\section*{Dipole shift of a diluted Si--H monolayer: the correction to the mean-field concentration factor}

\subsection*{Statement}

The in-phase stretch of a complete monolayer of parallel dipoles, normal to a surface, lies above the frequency $\omega_0$ of a single oscillator. In Gaussian units,
\begin{equation}\label{eq:full}
\omega^2=\omega_0^2\left[1+\frac{\alpha_v S}{1+\alpha_e S}\right],
\qquad S=\sum_{j\ne0}\frac{1}{r_j^3},
\end{equation}
where $\alpha_e$ and $\alpha_v$ are the electronic and vibrational polarizabilities of a site and $\mathbf r_j$ is the position of site $j$ relative to site $0$. If a fraction $c$ of the sites carries Si--H and the rest Si--D, the mean-field treatment multiplies $\alpha_v$ by $c$:
\begin{equation}\label{eq:mf}
\omega_{\rm mf}^2=\omega_0^2\left[1+c\,\alpha_vV_\Gamma\right],
\qquad V_\Gamma=\frac{S}{1+\alpha_eS}.
\end{equation}
The assumption examined here is the one behind this factor: that every site carries the fraction $c$ of an oscillator, in place of a whole oscillator or none.

When the assumption is dropped for a random mixture, the single line becomes a band. The mean and the variance of $\omega^2$ over the band, weighted with the absorbed power, are
\begin{equation}\label{eq:centroid}
\overline{\omega^2}=\omega_0^2\left[1+c\,\alpha_vV_\Gamma+(1-c)\,\alpha_vV_s\right],
\end{equation}
\begin{equation}\label{eq:variance}
\overline{\omega^4}-\left(\overline{\omega^2}\right)^2=\omega_0^4\,\alpha_v^2\,c(1-c)\,W^2 .
\end{equation}
The two new constants are averages $\langle\cdots\rangle$ over the Brillouin zone of the surface lattice:
\begin{equation}\label{eq:constants}
V_s=\langle V(\mathbf k)\rangle,\qquad
W^2=\langle V(\mathbf k)^2\rangle-V_s^2,
\end{equation}
\begin{equation}\label{eq:Vk}
V(\mathbf k)=\frac{U(\mathbf k)}{1+\alpha_eU(\mathbf k)},\qquad
U(\mathbf k)=\sum_{j\ne0}\frac{\cos(\mathbf k\cdot\mathbf r_j)}{r_j^3}.
\end{equation}

The first correction to the mean-field result is the last term of \eqref{eq:centroid}. It is a red shift for $\alpha_e>0$ and $c<1$, and it grows on dilution. For the model of Si(111) specified below, whose parameters are assumed, the mean-field shift is $c\times5.85$~cm$^{-1}$ and the correction is $-(1-c)\times0.37$~cm$^{-1}$. The root-mean-square width, which is zero in the mean field, reaches $1.0$~cm$^{-1}$ at $c=1/2$.

\subsection*{Premises}

The results hold under the following premises.

\begin{enumerate}
\item Point dipoles normal to the surface occupy a planar Bravais lattice of $N$ sites with periodic boundary conditions, and $N\to\infty$. A dipole $p$ produces the unretarded normal field $-p/r^3$ at a distance $r$ in the plane. The model contains no substrate response and no mechanical coupling between bonds.
\item Every site has the same frequency-independent polarizability $\alpha_e\ge0$. An Si--H site has in addition an undamped stretch with polarizability $\alpha_v/(1-\omega^2/\omega_0^2)$, so $\omega_0$ is its frequency without polarizable neighbours. The Si--D stretch is omitted in the Si--H band: a deuterated site responds through $\alpha_e$ alone.
\item The occupation $n_i$ is $1$ for hydrogen and $0$ for deuterium. The $n_i$ are independent random variables with mean $c$, where $0<c\le1$.
\item The electronic coupling obeys $\alpha_eS<1$.
\item The layer is driven by a uniform normal field $E_0e^{-i\omega t}$.
\end{enumerate}

Frequencies are expressed through $x=\omega^2/\omega_0^2-1$, and $D$ stands for $1+\alpha_eS$.

\subsection*{The equation of motion before any averaging}

Let $E_i$ be the local field at site $i$, $p_i$ the total dipole and $q_i$ its vibrational part. The premises give
\begin{equation}\label{eq:local}
p_i=\alpha_eE_i+q_i,\qquad
-x\,q_i=n_i\alpha_vE_i,\qquad
E_i=E_0-\sum_jU_{ij}p_j,
\end{equation}
with $U_{ij}=|\mathbf r_i-\mathbf r_j|^{-3}$ for $i\ne j$ and $U_{ii}=0$. The matrix $U$ is translation invariant. Its eigenvectors are plane waves and its eigenvalues are the $U(\mathbf k)$ of \eqref{eq:Vk}, which satisfy $|U(\mathbf k)|\le U(0)=S$. With $I$ the unit matrix, premise 4 therefore makes $I+\alpha_eU$ positive definite.

Substituting the first of equations \eqref{eq:local} into the third and inverting $I+\alpha_eU$ eliminates the electronic dipoles:
\begin{equation}\label{eq:field}
E_i=\frac{E_0}{D}-\sum_jV_{ij}q_j,\qquad V=U\,(I+\alpha_eU)^{-1}.
\end{equation}
The screened coupling $V$ does not depend on the arrangement of the isotopes, because both have the same $\alpha_e$. Its eigenvalues are $V(\mathbf k)$. Fourier inversion and Parseval's theorem give the real-space meaning of the three constants:
\begin{equation}\label{eq:sums}
\sum_jV_{ij}=V_\Gamma,\qquad V_{ii}=V_s,\qquad \sum_{j\ne i}V_{ij}^2=W^2 .
\end{equation}
The geometric series for $V$ in powers of $\alpha_eU$ shows that $\sum_j|V_{ij}|\le S/(1-\alpha_eS)$, so these sums converge absolutely.

The stretch coordinates now obey
\begin{equation}\label{eq:motion}
-x\,q_i=n_i\alpha_v\left(\frac{E_0}{D}-\sum_jV_{ij}q_j\right).
\end{equation}
Summing $p_i$ over the sites with \eqref{eq:field}, and using $1-\alpha_eV_\Gamma=1/D$, gives the polarizability of the layer per site:
\begin{equation}\label{eq:chi}
\chi=\frac{1}{NE_0}\sum_ip_i=\frac{\alpha_e}{D}+\frac{1}{NDE_0}\sum_iq_i .
\end{equation}

\subsection*{Where the assumption enters}

The mean-field step is the replacement of $n_i$ by $c$ in \eqref{eq:motion}. It restores translation invariance, so a uniform field drives a uniform $q_i$, and the coupling sum becomes $V_\Gamma q_i$. Solving for $q_i$ and inserting it in \eqref{eq:chi} yields
\begin{equation}\label{eq:chimf}
\chi_{\rm mf}=\frac{\alpha_e}{D}+\frac{c\,\alpha_v}{D^2}\,\frac{1}{c\,\alpha_vV_\Gamma-x}.
\end{equation}
The pole at $x=c\,\alpha_vV_\Gamma$ is \eqref{eq:mf}. For $c=1$ the replacement changes nothing, which proves \eqref{eq:full}. The factor $c$ does not multiply $\alpha_e$, since deuterated sites screen as hydrogenated ones do.

For $c<1$ the replacement misrepresents products of occupations. Because $n_i^2=n_i$, the configurational average is
\begin{equation}\label{eq:pairs}
[n_in_j]_{\rm av}=c^2+c(1-c)\,\delta_{ij},
\end{equation}
and the mean field omits the second term. It thereby gives the diagonal element $V_{ii}$ the same weight $c$ as the coupling to any other site, although an oscillator that is present acts on itself with weight one.

\subsection*{Proof of the corrected centroid and of the width}

Keep the $n_i$ in \eqref{eq:motion}. For $x\ne0$ the coordinate $q_i$ vanishes on deuterated sites, so $q_j=n_jq_j$. The equation of motion becomes $(M-xI)\,q=\alpha_vE_0\,n/D$, where $q$ and $n$ are column vectors and $M_{ij}=\alpha_vn_iV_{ij}n_j$ is real and symmetric. Then \eqref{eq:chi} reads
\begin{equation}\label{eq:resolvent}
\chi=\frac{\alpha_e}{D}+\frac{\alpha_v}{ND^2}\,n^{T}(M-xI)^{-1}n .
\end{equation}
Let $M$ have eigenvalues $x_\lambda$ and orthonormal eigenvectors $e_\lambda$. With $n^Tn/N\to c$ and the causal prescription $x\to x+i0$,
\begin{equation}\label{eq:rho}
\operatorname{Im}\chi=\frac{\pi c\,\alpha_v}{D^2}\,\rho(x),\qquad
\rho(x)=\sum_\lambda\frac{(e_\lambda^Tn)^2}{n^Tn}\,\delta(x-x_\lambda).
\end{equation}
The absorbed power is proportional to $\omega\operatorname{Im}\chi$, and $dx=2\omega\,d\omega/\omega_0^2$. Hence $\rho(x)\,dx$ is the fraction of the band's absorption that falls in $d\omega$. Its moments are
\begin{equation}\label{eq:moments}
m_l=\int x^l\rho(x)\,dx=\frac{n^TM^ln}{n^Tn}.
\end{equation}
Since $m_0=1$, the integrated absorption equals that of \eqref{eq:chimf}. The lowest moment in which the assumption can show is $m_1$.

To evaluate it, define for each hydrogenated site the local shift
\begin{equation}\label{eq:y}
y_i=\alpha_v\left(V_s+\sum_{j\ne i}V_{ij}n_j\right).
\end{equation}
Then $(Mn)_i=n_iy_i$, and the symmetry of $M$ gives
\begin{equation}\label{eq:m12}
m_1=\frac{\sum_in_iy_i}{\sum_in_i},\qquad
m_2=\frac{\sum_in_iy_i^2}{\sum_in_i}.
\end{equation}
The first two moments of the spectrum are thus those of the local shifts over the hydrogenated sites. For independent occupations and an absolutely summable coupling, the ergodic theorem replaces these site averages by configurational averages as $N\to\infty$.

The sum in \eqref{eq:y} does not contain $n_i$. Its terms are independent, and each $n_j$ has mean $c$ and variance $c(1-c)$. With \eqref{eq:sums},
\begin{equation}\label{eq:result}
m_1=\alpha_v\left[V_s+c\,(V_\Gamma-V_s)\right],\qquad
m_2-m_1^2=\alpha_v^2\,c(1-c)\,W^2 .
\end{equation}
Because $\omega^2=\omega_0^2(1+x)$, these are \eqref{eq:centroid} and \eqref{eq:variance}. No expansion in $c$, $\alpha_v$ or $\alpha_e$ has been made. Both the correction and the width vanish at $c=1$.

\subsection*{Sign and origin of the correction}

The bare coupling has no diagonal element, so $\langle U(\mathbf k)\rangle=0$. Parseval's theorem gives $\langle U(\mathbf k)^2\rangle=S_6$, where $S_6=\sum_{j\ne0}r_j^{-6}$. Writing $V(\mathbf k)=U-\alpha_eU^2/(1+\alpha_eU)$ and averaging, one finds
\begin{equation}\label{eq:Vs}
V_s=-\alpha_e\left\langle\frac{U(\mathbf k)^2}{1+\alpha_eU(\mathbf k)}\right\rangle
=-\alpha_eS_6+O(\alpha_e^2).
\end{equation}
The denominator lies between $1-\alpha_eS$ and $1+\alpha_eS$, so
\begin{equation}\label{eq:bounds}
\frac{\alpha_eS_6}{1+\alpha_eS}\le -V_s\le\frac{\alpha_eS_6}{1-\alpha_eS},
\end{equation}
and $V_s$ is negative whenever $\alpha_e>0$.

The leading term of \eqref{eq:Vs} is a reaction field. A dipole $q$ induces the electronic dipole $-\alpha_eq/r^3$ in a neighbour of either isotope. That dipole returns the field $+\alpha_eq/r^6$, which is parallel to $q$ and lowers the restoring force. For $\alpha_e=0$ the reaction field is absent and the mean-field centroid is correct, but the width remains, with $W^2=S_6$.

The dilute limit shows what the moments consist of. A single hydrogen atom in the deuterated lattice absorbs at $x=\alpha_vV_s$, whereas the mean field puts it at $x=0$. Two hydrogen atoms at sites $0$ and $j$ have modes at $x=\alpha_v(V_s\pm V_{0j})$. The antisymmetric mode is orthogonal to $n$, so the symmetric one carries the whole absorption. Each site $j$ holds a partner with probability $c$. To first order in $c$, the pair lines therefore move the centroid by $c\,\alpha_v\sum_{j\ne0}V_{0j}$ and contribute the variance $c\,\alpha_v^2\sum_{j\ne0}V_{0j}^2$, in agreement with \eqref{eq:result}.

\subsection*{Size of the correction for a model of Si--H in Si--D on Si(111)}

The terminated surface is modelled by a triangular lattice with one normal bond per site. Four parameters are assumed: the spacing $a=3.8$~\AA, the polarizabilities $\alpha_e=4$~\AA$^3$ and $\alpha_v=0.05$~\AA$^3$, and the wavenumber $\tilde\nu_0=2100$~cm$^{-1}$ corresponding to $\omega_0$. All numbers below belong to this model.

To sum $U(\mathbf k)$, split the integral $r^{-3}=(4/\sqrt\pi)\int_0^\infty t^2e^{-r^2t^2}dt$ at an arbitrary $t=\eta>0$ and apply Poisson summation to the part below $\eta$:
\begin{equation}\label{eq:ewald}
\begin{split}
U(\mathbf k)={}&\sum_{j\ne0}\cos(\mathbf k\cdot\mathbf r_j)
\left[\frac{\operatorname{erfc}(\eta r_j)}{r_j^3}+\frac{2\eta\,e^{-\eta^2r_j^2}}{\sqrt\pi\,r_j^2}\right]
-\frac{4\eta^3}{3\sqrt\pi}\\
&+\frac1A\sum_{\mathbf G}\left[4\sqrt\pi\,\eta\,e^{-K^2/4\eta^2}-2\pi K\operatorname{erfc}\frac{K}{2\eta}\right].
\end{split}
\end{equation}
Here $A=\sqrt3\,a^2/2$ is the area per site, $\mathbf G$ runs over the reciprocal lattice and $K=|\mathbf k+\mathbf G|$. The constant term removes the contribution of $j=0$. The sums are evaluated with $\eta=1.3/a$.

At $\mathbf k=0$ this gives $S=11.03/a^3$. Thus $\alpha_eS=0.804$, which satisfies premise 4, and $V_\Gamma=6.12/a^3$. The zone averages follow by Gauss quadrature. Since $\partial V(\mathbf k)/\partial\alpha_e=-V(\mathbf k)^2$, the width constant is obtained from $W^2=-\partial V_s/\partial\alpha_e-V_s^2$. The results are
\begin{equation}\label{eq:values}
S_6=\frac{6.376}{a^6},\qquad
V_s=-\frac{0.382}{a^3},\qquad
W=\frac{2.11}{a^3}.
\end{equation}
The leading term of \eqref{eq:Vs} alone would give $V_s=-0.465/a^3$, too large in magnitude by 22\,\%. The full average is used in what follows.

To first order in $\alpha_v$, a value of $x$ corresponds to the wavenumber shift $\tilde\nu_0x/2$. For the complete layer this is $5.85$~cm$^{-1}$, against $5.84$~cm$^{-1}$ from the square root of \eqref{eq:full}. The table lists the first-order shifts from $\tilde\nu_0$ and the root-mean-square width $\tilde\nu_0\alpha_vW\sqrt{c(1-c)}/2$, all in cm$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$c$ & mean-field shift & correction & centroid shift & rms width\\
\hline
$0.02$ & $0.12$ & $-0.36$ & $-0.24$ & $0.28$\\
$0.1$ & $0.59$ & $-0.33$ & $0.26$ & $0.61$\\
$0.25$ & $1.46$ & $-0.27$ & $1.19$ & $0.87$\\
$0.5$ & $2.93$ & $-0.18$ & $2.74$ & $1.01$\\
$0.75$ & $4.39$ & $-0.09$ & $4.30$ & $0.87$\\
$1$ & $5.85$ & $0$ & $5.85$ & $0$\\
\hline
\end{tabular}
\end{center}

The magnitude of the correction relative to the mean-field shift is $(1-c)|V_s|/(cV_\Gamma)$. This is 6.2\,\% at $c=1/2$ and 56\,\% at $c=0.1$. The two terms cancel at
\begin{equation}\label{eq:cstar}
c_*=\frac{-V_s}{V_\Gamma-V_s}=0.059,
\end{equation}
and below this fraction the centroid lies to the red of $\omega_0$. The width exceeds the mean-field shift when $c(1-c)W^2>c^2V_\Gamma^2$, that is, for
\begin{equation}\label{eq:cw}
c<c_w=\frac{W^2}{W^2+V_\Gamma^2}=0.11.
\end{equation}

\subsection*{Consequence for a dilution series}

Both \eqref{eq:mf} and \eqref{eq:centroid} are linear in $c$, so a straight line of $\overline{\omega^2}$ against $c$ does not test the mean-field assumption. Fitting \eqref{eq:mf} to the centroids, with $\alpha_e$ and $S$ known, reproduces them with the apparent parameters
\begin{equation}\label{eq:fit}
\omega_{0,\rm fit}^2=\omega_0^2\,(1+\alpha_vV_s),\qquad
\alpha_{v,\rm fit}=\alpha_v\,\frac{1-V_s/V_\Gamma}{1+\alpha_vV_s}.
\end{equation}
The intercept is the frequency of one Si--H oscillator among polarizable Si--D neighbours. In the model it lies $0.37$~cm$^{-1}$ below $\tilde\nu_0$. The blue shift from infinite dilution to the complete layer is $6.22$~cm$^{-1}$ in place of the mean-field $5.85$~cm$^{-1}$, and the fit overestimates $\alpha_v$ by 6.3\,\%. The two treatments are distinguished by the variance \eqref{eq:variance}, which is proportional to $c(1-c)$ for the random mixture and zero in the mean field.

The shift from $\tilde\nu_0$ and the root-mean-square width, both to first order in $\alpha_v$, are plotted for such a dilution series up to $c=1/2$, with the model values $a=3.8$~\AA, $\alpha_e=4$~\AA$^3$, $\alpha_v=0.05$~\AA$^3$ and $\tilde\nu_0=2100$~cm$^{-1}$. The centroid follows a straight line below the mean-field one, starting $0.37$~cm$^{-1}$ to the red of $\tilde\nu_0$ and crossing zero at $c_*=0.059$. The width rises as $\sqrt c$ at small $c$ and exceeds the mean-field shift below $c_w=0.11$.

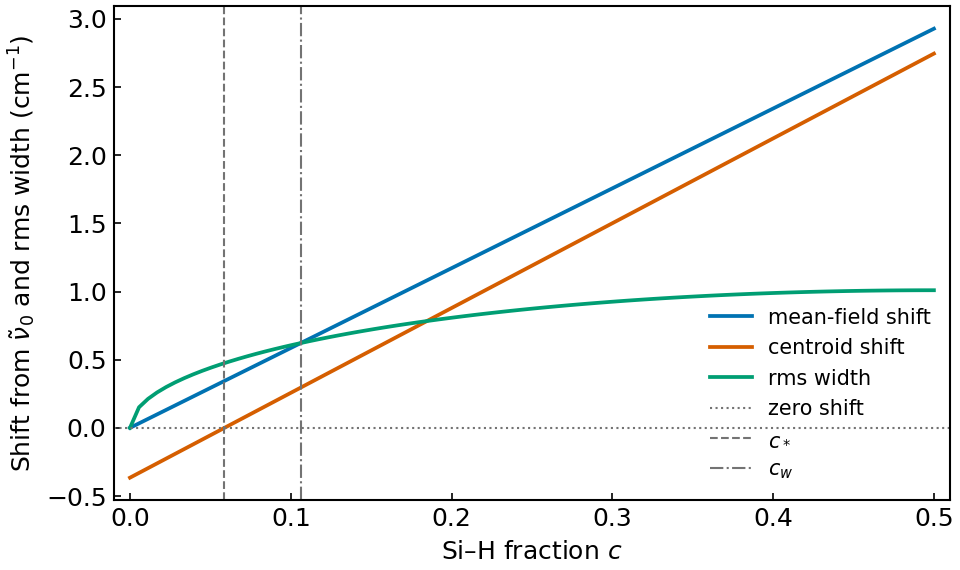

